# Period of a five-stage RC ring oscillator

## Problem

Five identical inverters form a closed ring. Each output stage drives a polysilicon resistor $R$, which charges or discharges a metal capacitor $C$ connected to ground. The capacitor voltage is the input of the next inverter.

The model has these premises:

- An output stage connects its resistor to $V_{DD}$ when its input is below $V_{DD}/2$, and to ground when its input is above $V_{DD}/2$. It switches without delay and has no resistance of its own.
- Inverter inputs draw no current. The resistors and capacitors are linear, and there are no other capacitances.
- The ring oscillates periodically, and the threshold crossings at each node are evenly spaced in time, half a period apart.

| Quantity | Symbol | Value |
|---|---|---|
| Supply voltage | $V_{DD}$ | 1.2 V |
| Polysilicon sheet resistance (assumed) | $R_s$ | 300 Ω per square |
| Resistor length | $L$ | 80 µm |
| Resistor width | $W$ | 2 µm |
| Capacitance per plate area (assumed) | $c_A$ | 2 fF/µm² |
| Side of the square capacitor plate | $s$ | 10 µm |

Find:

1. the time constant $\tau=RC$;
2. the stage delay, the period and the frequency;
3. the highest and lowest voltage at a node;
4. the error in the period if every node is taken to settle fully to a rail before it switches;
5. the resistor length that gives 50 MHz with everything else unchanged.

## Solution

### 1. Time constant

The resistor contains $L/W$ squares, so

$$R=R_s\frac{L}{W},\qquad C=c_A s^2 .$$

This gives $R$ = 12 kΩ and $C$ = 200 fF. Their product is $\tau$ = 2.40 ns.

### 2. Delay, period and frequency

**Voltage limits.** Let $T$ be the period and $a=e^{-T/(2\tau)}$. A node charges towards $V_{DD}$ for half a period, from $v_{lo}$ to $v_{hi}$, and then discharges towards ground for half a period. The two exponentials join when

$$v_{hi}=V_{DD}-(V_{DD}-v_{lo})\,a,\qquad v_{lo}=a\,v_{hi}.$$

Solving this pair gives

$$v_{hi}=\frac{V_{DD}}{1+a},\qquad v_{lo}=\frac{a\,V_{DD}}{1+a}.$$

**Stage delay.** Let $d$ be the time from an input crossing to the output crossing that it causes. For a rising output,

$$\frac{V_{DD}}{2}=(V_{DD}-v_{lo})\,e^{-d/\tau}=\frac{V_{DD}}{1+a}\,e^{-d/\tau}.$$

A falling output starts at $v_{hi}=V_{DD}/(1+a)$ and obeys the same equation, so both delays are equal. With $x=e^{d/\tau}$,

$$x\,(1+a)=2. \tag{A}$$

The supply voltage has cancelled. Since $a<1$, equation (A) gives $x>1$. Also $v_{hi}>V_{DD}/2$, so the crossing comes before the half-period ends and $d<T/2$.

**Closing the ring.** Let node 1 cross the threshold upwards at $t=0$. The crossing passes through five stages and returns to node 1 at $t=5d$. Five inversions have made it a downward crossing. Downward crossings of node 1 lie at odd multiples of $T/2$, hence

$$5d=m\,\frac{T}{2},\qquad m\ \text{odd}.$$

Because $d<T/2$, $m$ is 1 or 3. Now $a=e^{-5d/(m\tau)}=x^{-5/m}$, and (A) becomes

$$g(x)=x+x^{\,1-5/m}=2,\qquad x>1.$$

For both values of $m$ the function $g$ is strictly convex, with $g(1)=2$ and $g'(1)=2-5/m$.

- For $m=3$ the slope at $x=1$ is $1/3$. Convexity keeps $g$ above 2 for all $x>1$, so there is no solution.
- For $m=1$ the slope at $x=1$ is $-3$. The function first falls below 2 and later grows without bound, so there is one solution above 1.

Therefore $T=10d$. Multiplying $x+x^{-4}=2$ by $x^4$ gives

$$x^5-2x^4+1=(x-1)(x^4-x^3-x^2-x-1)=0 .$$

The factor $x-1$ belongs to zero delay. The root above 1 is $x$ = 1.9276, and the period is

$$\boxed{T=10\,RC\,\ln x}$$

The numbers are:

- stage delay $d=\tau\ln x$ = 1.58 ns;
- period $T$ = 15.8 ns, which is 6.563 time constants;
- frequency $f=1/T$ = 63.5 MHz.

### 3. Voltage limits

With $m=1$, $a=x^{-5}$ = 0.0376. The limits are $v_{hi}$ = 1.157 V and $v_{lo}$ = 0.043 V. A node turns back before it reaches either rail.

### 4. Error of the full-settling estimate

If each node started from a rail, its delay would be $\tau\ln 2$ and the period would be

$$T_0=10\,\tau\ln 2 .$$

This gives $T_0$ = 16.6 ns, which is too long by

$$\frac{T_0}{T}-1=\frac{\ln 2}{\ln x}-1,$$

or 5.62 %. The sign follows from (A): $a>0$ requires $x<2$. A node that starts short of the rail has less voltage to cover before it reaches the threshold.

### 5. Resistor length for the target frequency

Inserting $R=R_sL/W$ into the period and solving for the length at a frequency $f'$ gives

$$L'=\frac{W}{10\,R_s\,C\,f'\ln x}.$$

For $f'$ = 50 MHz the length is $L'$ = 102 µm.

## Check on the whole ring

The derivation followed one crossing. The five node voltages together must also reproduce the pattern. At $t=0$ node 1 crosses upwards, and the time since each node last changed direction gives its voltage. Node 3, for example, has been falling from $v_{hi}=xV_{DD}/2$ for a time $4d$.

| Node | $v/V_{DD}$ at $t=0$ | $v(0)$ in V | Direction for $0<t<d$ | $v(d)$ in V |
|---|---|---|---|---|
| 1 | $1/2$ | 0.600 | rising | 0.889 |
| 2 | $x/2$ | 1.157 | falling | 0.600 |
| 3 | $x^{-3}/2$ | 0.084 | falling | 0.043 |
| 4 | $1-x^{-2}/2$ | 1.039 | rising | 1.116 |
| 5 | $x^{-1}/2$ | 0.311 | falling | 0.161 |

No node crosses the threshold between $t=0$ and $t=d$, and node 2 reaches it at $t=d$. Each voltage in the last column equals $V_{DD}$ minus the initial voltage of the preceding node, where node 5 precedes node 1. For node 3 this condition reads $x^{-4}/2=1-x/2$, which is the equation for $x$ again.

One delay thus moves the pattern on by one node and reflects it about $V_{DD}/2$. Five delays reflect every node voltage in place, and ten restore the initial state. This confirms $T=10d$.

Time $t$, in units of the stage delay $d$, runs over one period in the plot of the voltages at nodes 1 and 2, with $V_{DD}$ = 1.2 V and $\tau$ = 2.40 ns held fixed. Node 1 crosses $V_{DD}/2$ upwards at $t=0$, and node 2 crosses it downwards one delay later. When node 1 comes back down through the threshold at $t=5d$, node 2 turns from falling to rising.

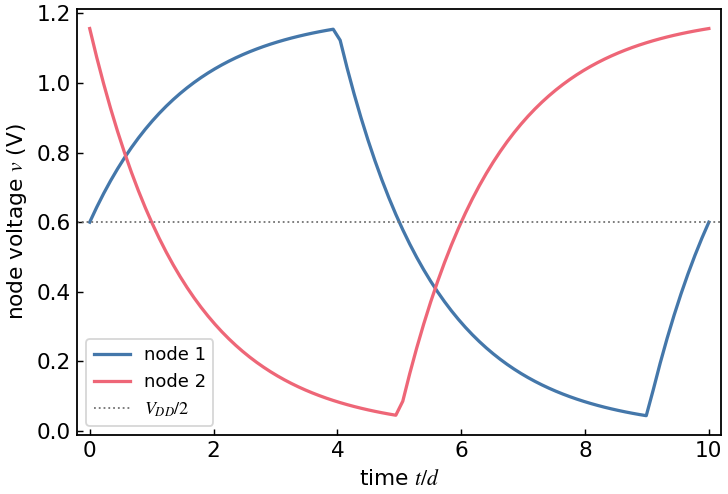

## Other odd numbers of stages

For odd $N\ge 3$ and one crossing travelling round the ring, $Nd=T/2$ and $a=x^{-N}$. Equation (A) then gives

$$T=2N\,RC\,\ln x,\qquad x^N-2x^{N-1}+1=0,\qquad x>1 .$$

The convexity argument still yields one root, because the slope of $x+x^{1-N}$ at $x=1$ is $2-N<0$.

For $N=3$ the polynomial is $(x-1)(x^2-x-1)$. Its root above 1 is the golden ratio $(1+\sqrt5)/2$, and $T$ = 2.887 $RC$.

For large $N$ the root tends to 2. At any fixed $y$ between 1 and 2, $y+y^{1-N}$ tends to $y<2$, while at $x=2$ the function exceeds 2. The root is therefore eventually trapped between $y$ and 2, however close to 2 the value $y$ is chosen. The delay per stage then approaches $RC\ln 2$.